## Ferromagnetic exchange through an empty orbital: comments on a titanate bond

> Orbital $a$ of ion 1 holds one electron and orbital $b$ of ion 2 holds another. The electron of ion 1 can hop, with amplitude $t$, only into the empty orbital $a$ of ion 2. Second-order perturbation theory then gives
> $$J=E_T-E_S=-t^2\left[\frac{1}{U'-J_H}-\frac{1}{U'+J_H}\right]=-\frac{2t^2J_H}{U'^2-J_H^2}$$
> per hopping direction, which is ferromagnetic and smaller than $4t^2/U$ by a factor of order $J_H/U$.

Here $E_T$ and $E_S$ are the energies of the spin triplet and the spin singlet, $U'$ is the repulsion between electrons in different orbitals of one ion, $J_H$ is Hund's exchange and $U$ is the repulsion within one orbital. The conditions are $0<J_H<U'$ and $|t|\ll U'-J_H$. The final comparison with $4t^2/U$ also requires $J_H\ll U$. Each comment below takes up one phrase of this argument.

### 1. "Orbital $a$ of ion 1, orbital $b$ of ion 2"

The setting is a model of orbitally ordered YTiO₃. The formal charges Y³⁺, Ti³⁺ and O²⁻ leave one valence electron on each Ti ion, and the model places it in one of the $t_{2g}$ orbitals $xy$, $xz$, $yz$. The orbital order is a premise: $a=xz$ is occupied on ion 1 and $b=yz$ on its neighbour, ion 2. Further premises are a straight Ti–O–Ti bond, hopping through the oxygen $p$ orbitals alone, and no spin–orbit coupling. The oxygen orbitals have been eliminated, so that $t$ is an effective Ti–Ti amplitude. Until comment 7 all $t_{2g}$ orbitals have the same one-electron energy.

### 2. "Only into the empty orbital $a$"

This follows from symmetry once the bond direction is named. Let the bond lie along $x$. The reflections $y\to-y$ and $z\to-z$ leave all three ions in place, and the one-electron Hamiltonian of the bond is taken to be invariant under both. The orbitals acquire these signs:

| orbital | $y\to-y$ | $z\to-z$ |
|---|---|---|
| $xz$ | + | − |
| $yz$ | − | − |
| $xy$ | − | + |
| $p_x$ | + | + |
| $p_y$ | − | + |
| $p_z$ | + | − |

A matrix element between orbitals with different signs equals its own negative and vanishes. Three consequences follow.

- The $xz$ electron passes through $p_z$ and arrives in $xz$.
- It cannot arrive in $yz$ or $xy$, whose signs differ from its own.
- The $yz$ electron of ion 2 finds no $p$ orbital with its signs and stays where it is.

The hopping operator that acts on our two electrons is therefore

$$T=t\sum_\sigma\left(a^\dagger_{2\sigma}a_{1\sigma}+a^\dagger_{1\sigma}a_{2\sigma}\right).$$

The process has one direction: out from ion 1 to ion 2, and back.

### 3. The energies $U'-J_H$ and $U'+J_H$

After the hop, ion 2 holds one electron in $a$ and one in $b$. For orbitals $a$ and $b$ of one ion, the interaction is taken in Kanamori's form,

$$H_{\rm int}=U\sum_{m=a,b}n_{m\uparrow}n_{m\downarrow}+U'n_an_b-J_H\sum_{\sigma\sigma'}a^\dagger_\sigma a_{\sigma'}b^\dagger_{\sigma'}b_\sigma+J_H\left(a^\dagger_\uparrow a^\dagger_\downarrow b_\downarrow b_\uparrow+{\rm h.c.}\right).$$

The first and last terms need a doubly occupied orbital and give zero on our state. The second gives $U'$. The third exchanges the spins of the two orbitals and multiplies by $-J_H$:

$$a^\dagger_\uparrow b^\dagger_\downarrow|0\rangle\;\to\;-J_H\,a^\dagger_\downarrow b^\dagger_\uparrow|0\rangle .$$

The triplet combination $a^\dagger_\uparrow b^\dagger_\downarrow+a^\dagger_\downarrow b^\dagger_\uparrow$ is unchanged by the exchange of spins, so its energy is $U'-J_H$. The singlet combination $a^\dagger_\uparrow b^\dagger_\downarrow-a^\dagger_\downarrow b^\dagger_\uparrow$ changes sign, so its energy is $U'+J_H$. For two parallel spins the exchange does nothing, and the energy is again $U'-J_H$, as the triplet requires.

These energies are measured from the state with one electron on each ion, in which $H_{\rm int}$ vanishes. They are therefore the excitation energies that perturbation theory needs.

### 4. "With amplitude $t$", in both spin channels

The starting states with total $S_z=0$ are

$$|\pm\rangle=\frac{1}{\sqrt2}\left(a^\dagger_{1\uparrow}b^\dagger_{2\downarrow}\pm a^\dagger_{1\downarrow}b^\dagger_{2\uparrow}\right)|0\rangle,$$

with the upper sign for the triplet. The operator $T$ replaces $a_1^\dagger$ by $a_2^\dagger$ in each term and leaves the spins alone:

$$T|\pm\rangle=t\,\frac{1}{\sqrt2}\left(a^\dagger_{2\uparrow}b^\dagger_{2\downarrow}\pm a^\dagger_{2\downarrow}b^\dagger_{2\uparrow}\right)|0\rangle .$$

The state on the right is normalised, so the matrix element is $t$ for singlet and triplet alike. No factor $\sqrt2$ appears, because each starting state leads to a single final state with the same spin pattern.

The Pauli principle blocks neither channel, since the target orbital is empty. The channels differ in the energy of the intermediate state and in nothing else. If $J_H$ were zero, singlet and triplet would be degenerate and $J$ would vanish.

### 5. "Second-order perturbation theory"

In each spin channel the problem closes on two states. From the intermediate state the $b$ electron cannot move, so the only way on is for the $a$ electron to return. With $V=U'-J_H$ for the triplet and $V=U'+J_H$ for the singlet, the Hamiltonian is

$$\begin{pmatrix}0&t\\t&V\end{pmatrix},\qquad E(E-V)=t^2,\qquad E=\frac{V-\sqrt{V^2+4t^2}}{2}$$

for the lower level. Expansion of the square root gives

$$E=-\frac{t^2}{V}+\frac{t^4}{V^3}-\dots$$

The first term is the second-order energy, hence

$$E_T=-\frac{t^2}{U'-J_H},\qquad E_S=-\frac{t^2}{U'+J_H}.$$

Since $J$ is a difference of two such energies, one must ask whether the $t^4$ terms spoil it. They contribute $t^4\left[(U'-J_H)^{-3}-(U'+J_H)^{-3}\right]$ to $E_T-E_S$. This also vanishes with $J_H$, and for $J_H\ll U'$ it becomes $6t^4J_H/U'^4$. Compared with the second-order magnitude $2t^2J_H/U'^2$ it is a fraction $3t^2/U'^2$. The difference is thus controlled by the same small parameter as the levels, and the correction weakens the ferromagnetic exchange.

### 6. "Which is ferromagnetic"

Subtraction over a common denominator gives

$$E_T-E_S=-t^2\,\frac{(U'+J_H)-(U'-J_H)}{(U'-J_H)(U'+J_H)}=-\frac{2t^2J_H}{U'^2-J_H^2}.$$

For $0<J_H<U'$ this is negative, so the triplet lies lower.

The name $J$ fits the convention

$$H_{\rm spin}=J\,\mathbf S_1\cdot\mathbf S_2+K,$$

with spins in units of $\hbar$. The product $\mathbf S_1\cdot\mathbf S_2$ equals $1/4$ in the triplet and $-3/4$ in the singlet, so the levels differ by exactly $J$. The constant is $K=(3E_T+E_S)/4$. Two spins one-half have one triplet and one singlet, and a spin-rotation-invariant Hamiltonian is fixed by these two energies. No further spin term is possible. In this convention negative $J$ means ferromagnetic exchange.

### 7. "Per hopping direction"

Turn the bond along $z$ and keep the same occupied orbitals. Now $xz$ passes through $p_x$ and $yz$ passes through $p_y$, with equal amplitudes $t$ by the fourfold rotation about the bond. Either electron can visit the other ion, and one expects twice the previous result. There is a gap here: after the $a$ electron has gone to ion 2, the $b$ electron may move to ion 1. The two electrons have then exchanged ions, each keeping its orbital type, and the system does not return to its starting state.

Something must therefore hold the orbital order in place. Let a static crystal field raise the unoccupied partner orbital by $\Delta>0$, that is, $b$ on ion 1 and $a$ on ion 2. The exchanged pattern then costs $2\Delta$, and each doubly occupied ion costs $W=U'+\Delta\mp J_H$, with the upper sign for the triplet.

Let $p$, $q$ and $r$ be the amplitudes of the starting pattern, of the symmetric combination of the two charge-transfer states, and of the exchanged pattern. The antisymmetric combination decouples. The eigenvalue equations are

$$Ep=\sqrt2\,t\,q,\qquad (E-W)q=\sqrt2\,t\,(p+r),\qquad (E-2\Delta)r=\sqrt2\,t\,q .$$

The first and third give $r=pE/(E-2\Delta)$. Multiplication of the first by $E-W$ and use of the second give

$$E(E-W)=2t^2\left(1+\frac rp\right)=4t^2\,\frac{E-\Delta}{E-2\Delta}.$$

Two limits are now visible.

- **Pinned order, $t^2\ll\Delta W$.** The level that starts at zero has $|E|\ll\Delta$, the last fraction tends to $1/2$, and $E=-2t^2/W$. This is the sum of two independent hopping directions.
- **No pinning, $\Delta=0$.** The fraction is 1 and the lowest level is $E=-4t^2/W$ to order $t^2$. It has $r=p$, so both orbital patterns carry equal weight and the premise of a fixed order fails.

In the pinned case,

$$J_z=-\frac{4t^2J_H}{(U'+\Delta)^2-J_H^2}.$$

This is twice the one-direction formula with $U'$ replaced by $U'+\Delta$. The same replacement applies to the $x$ bond if the field is present there, because its $a$ electron also arrives in a raised orbital. The orbital pattern cannot be exchanged on the $x$ bond, so the formula for that bond holds at $\Delta=0$ too.

### 8. "Smaller than $4t^2/U$ by a factor of order $J_H/U$"

The yardstick is a bond between two ions with one orbital each, both half filled, with the same $t$ and with repulsion $U$. Its triplet cannot hop, by the Pauli principle, and stays at zero energy. Its singlet reaches two states, with the pair on either ion, each with a matrix element of magnitude $\sqrt2\,|t|$. The second-order energy is

$$E_S=-2\cdot\frac{(\sqrt2\,t)^2}{U}=-\frac{4t^2}{U},$$

so that $J_{\rm AF}=E_T-E_S=4t^2/U$.

To form the ratio, $U'$ must be expressed through $U$. Require that $H_{\rm int}$ keep its form when the orbitals are rotated into each other. The singlet $a^\dagger_\uparrow a^\dagger_\downarrow-b^\dagger_\uparrow b^\dagger_\downarrow$ has energy $U-J_H$, because the last term of $H_{\rm int}$ interchanges the two pairs. Replacement of $a$ by $(a+b)/\sqrt2$ and of $b$ by $(a-b)/\sqrt2$ turns this state into $a^\dagger_\uparrow b^\dagger_\downarrow-a^\dagger_\downarrow b^\dagger_\uparrow$, whose energy is $U'+J_H$. Equality of the two energies requires

$$U'=U-2J_H .$$

Then $U'^2-J_H^2=(U-3J_H)(U-J_H)$, and

$$\frac{|J|}{J_{\rm AF}}=\frac{U J_H}{2(U-3J_H)(U-J_H)}\;\to\;\frac{J_H}{2U}\qquad(J_H\ll U).$$

The condition $J_H<U'$ now reads $3J_H<U$. Within it the denominator is smaller than $2U^2$, so the full ratio exceeds its leading form $J_H/2U$.

### 9. Numbers for one bond

Take the $x$ bond of the YTiO₃ model with $\Delta=0$ and the assumed parameters $t=$ 0.2 eV, $U=$ 5 eV and $J_H=$ 0.6 eV. The results belong to this model.

The interorbital repulsion is $U'=U-2J_H=$ 3.80 eV. The intermediate states lie at 3.20 eV for the triplet and 4.40 eV for the singlet. The second-order energies are

- $E_T=$ −12.5 meV,
- $E_S=$ −9.09 meV.

Their difference is $J=$ −3.41 meV, a ferromagnetic exchange. Diagonalisation of the two-ion model with the same parameters gives −3.38 meV. The second-order magnitude is larger by 0.88 percent, in the direction found in comment 5.

The half-filled yardstick is $4t^2/U=$ 32.0 meV. The ratio $|J|/J_{\rm AF}$ is 0.107, against 0.0600 from the leading form $J_H/2U$. In this model the path through the empty orbital thus gives a ferromagnetic exchange weaker than the antiferromagnetic exchange between half-filled orbitals with the same hopping.

The full ratio $|J|/J_{\rm AF}$ bends upwards away from the straight line $J_H/2U$ as Hund's exchange grows, and the two agree only near $J_H=0$. Both are plotted against $J_H$ at fixed $U=$ 5 eV, with $U'=U-2J_H$ and $\Delta=0$; the hopping $t$ cancels from the second-order ratio.

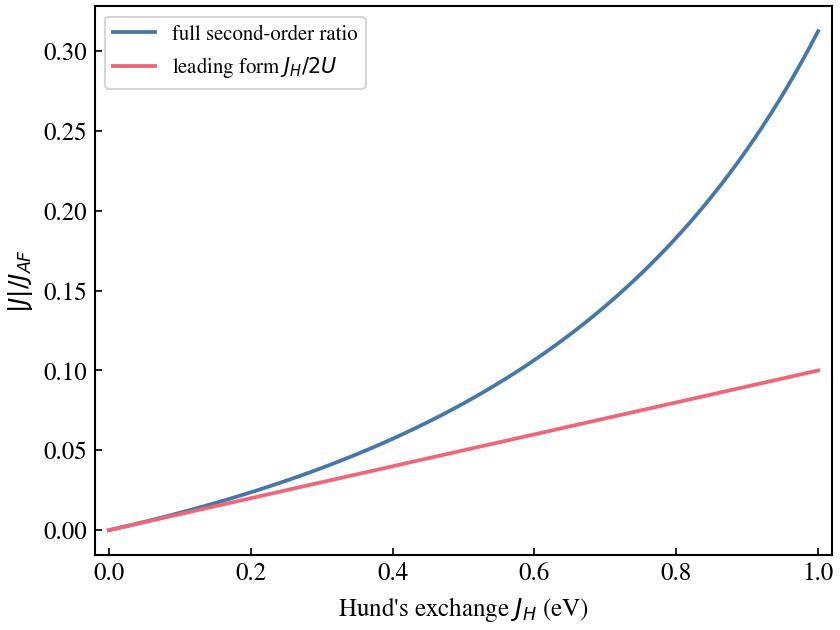

